# Iterative stockholder atoms: fixed point and uniqueness

**Problem.** An electron density is divided among nuclei by minimising an information functional over both the atomic densities and a set of spherical pro-atoms. (a) Derive the fixed-point equations and the relation between atomic and pro-atomic populations. (b) Show that each iteration lowers the functional until a fixed point is reached. (c) Prove that the converged partition is unique. (d) Compare its charges with Hirshfeld-I charges for a model of LiF.

## Premises and conventions

1. A finite number of nuclei lie at distinct positions $\mathbf R_A$, and $r_A=|\mathbf r-\mathbf R_A|$. The electron number density $\rho(\mathbf r)$ is positive everywhere and has a finite integral $N$.
2. A *partition* is a set of functions $\rho_A(\mathbf r)\ge0$ with $\sum_A\rho_A=\rho$. The population of atom $A$ is $N_A=\int\rho_A\,d^3r$.
3. A *pro-atom* is an integrable function $w_A(r_A)\ge0$, spherical about nucleus $A$. Neither its shape nor its population $N(w_A)=\int w_A\,d^3r$ is prescribed. The sum $w=\sum_Aw_A$ is the *promolecule*.

Integrals without limits run over all space, and relations between functions hold almost everywhere. The spherical average about nucleus $A$ is taken over unit vectors $\mathbf u$:

$$\langle f\rangle_A(r)=\frac1{4\pi}\oint f(\mathbf R_A+r\mathbf u)\,d\Omega .$$

For a function $h$ that is spherical about $A$, integration shell by shell gives

$$\int f\,h(r_A)\,d^3r=\int_0^\infty4\pi r^2\,\langle f\rangle_A(r)\,h(r)\,dr. \tag{1}$$

Define

$$\phi(x,y)=x\ln\frac xy-x+y,\qquad D[f\Vert g]=\int\phi(f,g)\,d^3r,$$

with $\phi(0,y)=y$, and $\phi(x,0)=+\infty$ for $x>0$. Since $\partial\phi/\partial x=\ln(x/y)$, the function falls for $x<y$ and rises for $x>y$, and $\phi(y,y)=0$. Hence $D[f\Vert g]\ge0$, with equality if and only if $f=g$. The functional to be minimised is

$$\mathcal F=\sum_AD[\rho_A\Vert w_A]=\sum_A\int\Big[\rho_A\ln\frac{\rho_A}{w_A}-\rho_A+w_A\Big]d^3r\;\ge0. \tag{2}$$

## (a) The fixed-point equations

### Step 1. Minimum over the partition

Hold the pro-atoms fixed. A finite $\mathcal F$ requires $w>0$, because $\rho>0$, and it requires $\rho_A=0$ wherever $w_A=0$. Introduce the trial shares $s_A=\rho\,w_A/w$, which add up to $\rho$. Then

$$\ln\frac{\rho_A}{w_A}=\ln\frac{\rho_A}{s_A}+\ln\frac\rho w .$$

Multiply by $\rho_A$ and sum over $A$; the last term becomes $\rho\ln(\rho/w)$. The linear terms of (2) add up to $w-\rho$, and the sum $\sum_A(s_A-\rho_A)=0$ may be added freely. After integration,

$$\mathcal F=\mathcal G[w]+\sum_AD[\rho_A\Vert s_A],\qquad \mathcal G[w]\equiv D[\rho\Vert w]. \tag{3}$$

The first term does not depend on the partition. The second is non-negative and vanishes if and only if every $\rho_A=s_A$. The minimum is therefore the **stockholder partition**

$$\rho_A=\rho\,\frac{w_A}{w}, \tag{4}$$

and its value is $\mathcal G[w]$. Minimising $\mathcal F$ over both sets of functions is thus equivalent to minimising $\mathcal G$ over the pro-atoms and then applying (4).

### Step 2. Minimum over the spherical pro-atoms

Now hold the partition fixed, write $\bar\rho_A=\langle\rho_A\rangle_A$, and split the logarithm differently:

$$\ln\frac{\rho_A}{w_A}=\ln\frac{\rho_A}{\bar\rho_A}+\ln\frac{\bar\rho_A}{w_A}.$$

The last term is constant on each shell about $A$. Multiplying by $\rho_A$ and averaging over a shell turns it into $\bar\rho_A\ln(\bar\rho_A/w_A)$. Because $\langle\bar\rho_A-\rho_A\rangle_A=0$, the linear terms can be regrouped to give

$$\langle\phi(\rho_A,w_A)\rangle_A=\langle\phi(\rho_A,\bar\rho_A)\rangle_A+\phi(\bar\rho_A,w_A).$$

Integration over the shells by (1) and summation over $A$ yield

$$\mathcal F=\sum_AD[\rho_A\Vert\bar\rho_A]+\sum_AD[\bar\rho_A\Vert w_A]. \tag{5}$$

The first sum does not contain the pro-atoms, and the second vanishes if and only if

$$\boxed{w_A(r)=\langle\rho_A\rangle_A(r)} \tag{6}$$

for every $A$. Equation (1) with $h=1$ then gives

$$\boxed{N(w_A)=\int_0^\infty4\pi r^2\langle\rho_A\rangle_A\,dr=N_A}. \tag{7}$$

The equality of populations is a consequence of the minimisation and needs no constraint.

### Step 3. Self-consistency

A joint minimum satisfies both (4) and (6), since otherwise Step 1 or Step 2 would lower $\mathcal F$. Insert (4) into (6). The factor $w_A$ is constant on the shell and comes out of the average:

$$w_A(r)=w_A(r)\,m_A(r),\qquad m_A(r)\equiv\Big\langle\frac\rho w\Big\rangle_A(r). \tag{8}$$

These are the fixed-point equations: the multiplier $m_A$ equals 1 on every shell on which $w_A>0$.

## (b) Each iteration lowers the functional

### Step 4. The descent identity

Start from pro-atoms $w_A^{(0)}$ that are positive at all radii and give a finite $\mathcal G$. The iterative stockholder scheme alternates the two minimisations:

$$\rho_A^{(j)}=\rho\,\frac{w_A^{(j)}}{w^{(j)}},\qquad w_A^{(j+1)}=\langle\rho_A^{(j)}\rangle_A=w_A^{(j)}m_A^{(j)}. \tag{9}$$

The multipliers are positive because $\rho>0$, so the pro-atoms stay positive. They stay integrable because $N(w_A^{(j+1)})=N_A^{(j)}\le N$.

Write $\mathcal G_j=\mathcal G[w^{(j)}]$, and let $\mathcal F'$ be the value of (2) for the old partition $\rho_A^{(j)}$ with the new pro-atoms $w_A^{(j+1)}$. Equation (5), applied to the old partition with the old pro-atoms, gives

$$\mathcal G_j=\mathcal F'+\sum_AD[w_A^{(j+1)}\Vert w_A^{(j)}].$$

Equation (3), applied to the old partition with the new pro-atoms, gives

$$\mathcal F'=\mathcal G_{j+1}+\sum_AD[\rho_A^{(j)}\Vert\rho_A^{(j+1)}].$$

Eliminating $\mathcal F'$,

$$\boxed{\mathcal G_j-\mathcal G_{j+1}=\sum_AD[w_A^{(j+1)}\Vert w_A^{(j)}]+\sum_AD[\rho_A^{(j)}\Vert\rho_A^{(j+1)}]\ge0}. \tag{10}$$

The decrease is strict unless every pro-atom is unchanged, which is the fixed-point condition (8). The numbers $\mathcal G_j$ are non-increasing and bounded below by zero. They therefore converge, and both sums in (10) tend to zero.

## (c) Uniqueness

### Step 5. Convexity fixes the promolecule

The second derivatives of $\phi$ are $\phi_{xx}=1/x$, $\phi_{xy}=-1/y$ and $\phi_{yy}=x/y^2$. The quadratic form for a displacement $(\xi,\eta)$ is

$$\frac{\xi^2}{x}-\frac{2\xi\eta}{y}+\frac{x\eta^2}{y^2}=x\Big(\frac\xi x-\frac\eta y\Big)^2\ge0. \tag{11}$$

So $\mathcal F$ is jointly convex in the $\rho_A$ and $w_A$. The sets defined by premises 2 and 3 are convex, and hence every local minimum is global.

The form (11) vanishes when $x$ and $y$ are scaled by a common factor. Joint convexity is therefore not strict, and uniqueness needs a further argument. Consider $\mathcal G[w]=\int\phi(\rho,w)\,d^3r$. Since $\rho>0$, we have $\phi_{yy}>0$, and $\mathcal G$ is strictly convex in the sum $w$. Suppose two minimising sets $w_A$ and $v_A$ had different sums $w$ and $v$. The admissible pro-atoms $(w_A+v_A)/2$ would then give

$$\mathcal G\Big[\frac{w+v}2\Big]<\frac{\mathcal G[w]+\mathcal G[v]}2=\min\mathcal G,$$

which is a contradiction. All minimisers have the same promolecule.

### Step 6. The promolecule fixes the pro-atoms

Let two sets have the same sum. Their differences $\delta_A=w_A-v_A$ are integrable and spherical, and $\sum_A\delta_A(r_A)=0$. Take the Fourier transform with kernel $e^{-ik\mathbf u\cdot\mathbf r}$. The angular average of this kernel is $\sin(kr)/(kr)$, and a shift of origin to $\mathbf R_A$ contributes a phase, so

$$\sum_Ac_A(k)\,e^{-ik\mathbf u\cdot\mathbf R_A}=0,\qquad c_A(k)=\int_0^\infty4\pi r^2\delta_A(r)\frac{\sin kr}{kr}\,dr. \tag{12}$$

This holds for every $k>0$ and every direction $\mathbf u$, and the $c_A$ do not depend on $\mathbf u$.

Fix $k$. Choose a unit vector $\mathbf e$ along which the projections $z_A=\mathbf e\cdot\mathbf R_A$ are all different. Such a vector exists because the directions to be avoided lie on finitely many great circles, one for each pair of nuclei. Take a unit vector $\mathbf e'$ perpendicular to $\mathbf e$, set $x_A=\mathbf e'\cdot\mathbf R_A$, and put $\mathbf u=\mathbf e'\cos\theta+\mathbf e\sin\theta$. Then

$$\sum_Ac_A\exp[-ik(x_A\cos\theta+z_A\sin\theta)]=0$$

for all real $\theta$. The left side is an entire function of $\theta$, so by the identity theorem it vanishes for complex $\theta$ as well. At $\theta=it$ with real $t$, the term of atom $A$ has modulus

$$|c_A|\exp(kz_A\sinh t).$$

Suppose some coefficients are non-zero. Among them select the one with the largest $z_A$, divide the equation by its term, and let $t\to\infty$. All other terms tend to zero, leaving $1=0$. Hence every $c_A(k)$ vanishes. The uniqueness theorem for Fourier transforms of integrable functions then gives $\delta_A=0$.

Together with Step 5, this shows that there is at most one minimising set of pro-atoms and, by (4), at most one minimising partition.

### Step 7. A converged iteration reaches this minimum

Equation (8) alone does not characterise the minimum. For any chosen $A$, the set with $w_A=\langle\rho\rangle_A$ and all other pro-atoms zero satisfies (8) and gives all electrons to $A$. The positive starting functions of Step 4 must therefore enter the proof.

Call the iteration *converged* if, at almost every radius, each $w_A^{(j)}$ tends to a finite limit $w_A$ and each $m_A^{(j)}$ tends to the finite multiplier $m_A$ formed from these limits. This convergence is a premise of the present step. By Fatou's lemma the limits are integrable and have a finite $\mathcal G$.

Passing to the limit in (9) gives $w_A=w_Am_A$. If $m_A$ exceeded 1 at some radius, the positive numbers $w_A^{(j)}$ at that radius would eventually grow at least geometrically and could have no finite limit. Consequently

$$m_A\le1,\qquad(1-m_A)\,w_A=0. \tag{13}$$

Now take any other set of pro-atoms $v_A$ with sum $v$ and finite $\mathcal G$. Using $\phi(1,v/w)=v/w-1-\ln(v/w)$,

$$\phi(\rho,v)-\phi(\rho,w)=\rho\ln\frac wv+v-w=\rho\,\phi\Big(1,\frac vw\Big)+\Big(1-\frac\rho w\Big)(v-w).$$

Integrate, write $v-w=\sum_A(v_A-w_A)$, and apply (1) to each atom:

$$\mathcal G[v]-\mathcal G[w]=\int\rho\,\phi\Big(1,\frac vw\Big)d^3r+\sum_A\int_0^\infty4\pi r^2(1-m_A)(v_A-w_A)\,dr. \tag{14}$$

The first integral is non-negative. By (13), each radial integrand reduces to $4\pi r^2(1-m_A)v_A\ge0$. Thus $\mathcal G[v]\ge\mathcal G[w]$, and the limit is a global minimum.

**Result.** Under premises 1–3, every converged iteration from positive pro-atoms with finite $\mathcal G$ ends at the same partition, the unique minimiser of (2). Its pro-atoms are the spherical averages of its atoms, and $N(w_A)=N_A$.

## (d) Numerical illustration: a model LiF pair

### The model density

Take an isolated Li–F pair at the nearest-neighbour distance of rock-salt LiF, $\ell=a/2$. The room-temperature lattice constant is $a$ = 4.028 Å (compiled value, from *Compression behavior of lithium fluoride*, NSF PAR), so $\ell$ = 2.014 Å.

In the model the $1s$ electrons are merged with the nuclei into point cores of charge $+1$ and $+7$, in units of the elementary charge. The eight valence electrons have the density

$$\rho=\nu\,g_\alpha(r_{\rm Li})+(8-\nu)\,g_\beta(r_{\rm F}),\qquad g_\gamma(r)=\Big(\frac\gamma\pi\Big)^{3/2}e^{-\gamma r^2}, \tag{15}$$

with the assumed parameters $\nu$ = 0.1, $\alpha$ = 0.5 Å⁻² and $\beta$ = 2.5 Å⁻². The atomic charges are $q_{\rm Li}=1-N_{\rm Li}=-q_{\rm F}$. All charges below are those of this model.

### Iterative stockholder charge

Choose the two terms of (15) as pro-atoms. Then $w=\rho$, both multipliers equal 1, and $\mathcal G=0$, its lowest possible value. By Steps 5 and 6 no other set does as well. Hence $N_{\rm Li}=\nu$ and $q_{\rm Li}$ = 0.900.

### Hirshfeld-I charge

Hirshfeld-I also uses (4), but each pro-atom is a linear interpolation, in electron number, between fixed reference densities of neighbouring integer charge states. The electron numbers are made self-consistent, $N(w_A)=N_A$.

Assume the reference valence densities $0$ for Li⁺, $g_{\alpha_0}$ for Li, $7g_{\beta_0}$ for F and $8g_{\beta_0}$ for F⁻, with assumed exponents $\alpha_0$ = 0.3 Å⁻² and $\beta_0$ = 3.0 Å⁻². For $0<n\le1$, interpolation gives

$$w_{\rm Li}=n\,g_{\alpha_0}(r_{\rm Li}),\qquad w_{\rm F}=(8-n)\,g_{\beta_0}(r_{\rm F}),$$

and the condition to be solved is $N_{\rm Li}(n)=n$. Along this family $\int w\,d^3r=8$, so

$$\frac{d\mathcal G}{dn}=-\int\frac\rho w\,(g_{\alpha_0}-g_{\beta_0})\,d^3r=-\frac{N_{\rm Li}}n+\frac{8-N_{\rm Li}}{8-n}=\frac{8\,(n-N_{\rm Li})}{n(8-n)}.$$

Because $w$ is linear in $n$, $\mathcal G$ is strictly convex in $n$, and there is at most one root in the interval. In this model the root minimises $\mathcal G$ with the pro-atom shapes held fixed.

Place Li at the origin and F at $z=\ell$. Completing the square,

$$\beta_0r_{\rm F}^2-\alpha_0r_{\rm Li}^2=(\beta_0-\alpha_0)s^2-\frac{\alpha_0\beta_0\ell^2}{\beta_0-\alpha_0},$$

where $s$ is the distance from the point on the axis at $z_0=\beta_0\ell/(\beta_0-\alpha_0)$ = 2.238 Å. The lithium share $\sigma=w_{\rm Li}/w$ is therefore spherical about that point:

$$\sigma(s;n)=\Big\{1+\frac{8-n}n\Big(\frac{\beta_0}{\alpha_0}\Big)^{3/2}\exp\Big[\frac{\alpha_0\beta_0\ell^2}{\beta_0-\alpha_0}-(\beta_0-\alpha_0)s^2\Big]\Big\}^{-1}. \tag{16}$$

For a Gaussian centred a distance $L$ from that point, the squared distance to its centre is $s^2+L^2-2sL\cos\vartheta$. Integration over $\cos\vartheta$ gives its radial distribution

$$p_\gamma(s;L)=4\pi s^2\langle g_\gamma\rangle=\frac sL\sqrt{\frac\gamma\pi}\,\Big[e^{-\gamma(s-L)^2}-e^{-\gamma(s+L)^2}\Big].$$

The Hirshfeld-I condition becomes

$$n=\int_0^\infty\sigma(s;n)\,\big[\nu\,p_\alpha(s;z_0)+(8-\nu)\,p_\beta(s;z_0-\ell)\big]\,ds, \tag{17}$$

and its numerical solution is $n$ = 0.122.

To evaluate $\mathcal G$ there, let $\sigma_*$ be the share (16) with $(\nu,\alpha,\beta)$ in place of $(n,\alpha_0,\beta_0)$, spherical about its own centre. Then $\rho=\nu g_\alpha/\sigma_*$ and $w=ng_{\alpha_0}/\sigma$, and both integrate to 8, so

$$\mathcal G=8\ln\Big[\frac\nu n\Big(\frac\alpha{\alpha_0}\Big)^{3/2}\Big]-(\alpha-\alpha_0)M+\int\rho\ln\sigma\,d^3r-\int\rho\ln\sigma_*\,d^3r,$$

$$M=\int\rho\,r_{\rm Li}^2\,d^3r=\frac{3\nu}{2\alpha}+(8-\nu)\Big(\ell^2+\frac3{2\beta}\Big).$$

The two integrals containing logarithms reduce to radial integrals in the same way as (17).

### Comparison

| Scheme | $N_{\rm Li}$ (valence) | $q_{\rm Li}$ | $\mathcal G$ (electrons) |
|---|---|---|---|
| Iterative stockholder | 0.100 | 0.900 | 0 |
| Hirshfeld-I | 0.122 | 0.878 | 0.214 |

For the same density, Hirshfeld-I assigns 0.022 electron more to lithium. The difference comes from the reference shapes: with $\alpha_0=\alpha$ and $\beta_0=\beta$, the root of (17) is $n=\nu$.

By (1) and (4), the Hirshfeld-I condition reads $\int w_A(m_A-1)\,d^3r=0$. It sets the weighted mean of each multiplier to 1, whereas (8) demands $m_A=1$ on each occupied shell. Angular integration of $\rho/w$ with the Hirshfeld-I pro-atoms gives:

| $r$ (Å) | 0.5 | 1.0 | 1.5 | 2.0 |
|---|---|---|---|---|
| $m_{\rm Li}(r)$ | 1.81 | 1.58 | 1.28 | 0.99 |
| $m_{\rm F}(r)$ | 0.86 | 1.26 | 2.23 | 1.58 |

The Hirshfeld-I solution is therefore not a fixed point of (9). One iteration from it reduces the fluorine pro-atom at 0.5 Å, raises it at 1.5 Å and, by (10), strictly lowers $\mathcal G$. Since these starting pro-atoms are positive, Step 7 shows that the iteration, on converging, takes the lithium charge from 0.878 to 0.900.

The plot below shows both multipliers against the shell radius for the Hirshfeld-I pro-atoms, with $n$ = 0.122 and $\ell$ = 2.014 Å. Each lies above 1 on some shells and below 1 on others, so it equals 1 as a weighted mean, whereas the iterative stockholder solution has $m_A=1$ at every radius. By (9), the first iteration raises the lithium pro-atom inside about 2.0 Å and lowers it outside, while it moves fluorine density from the innermost and outermost shells to those in between.

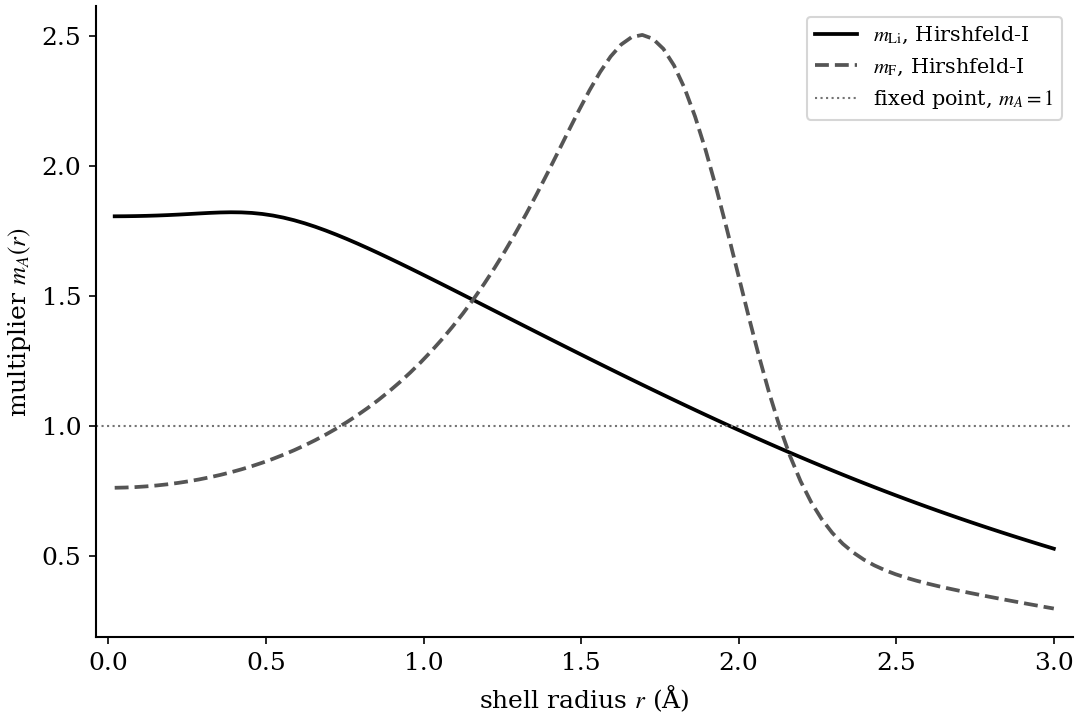

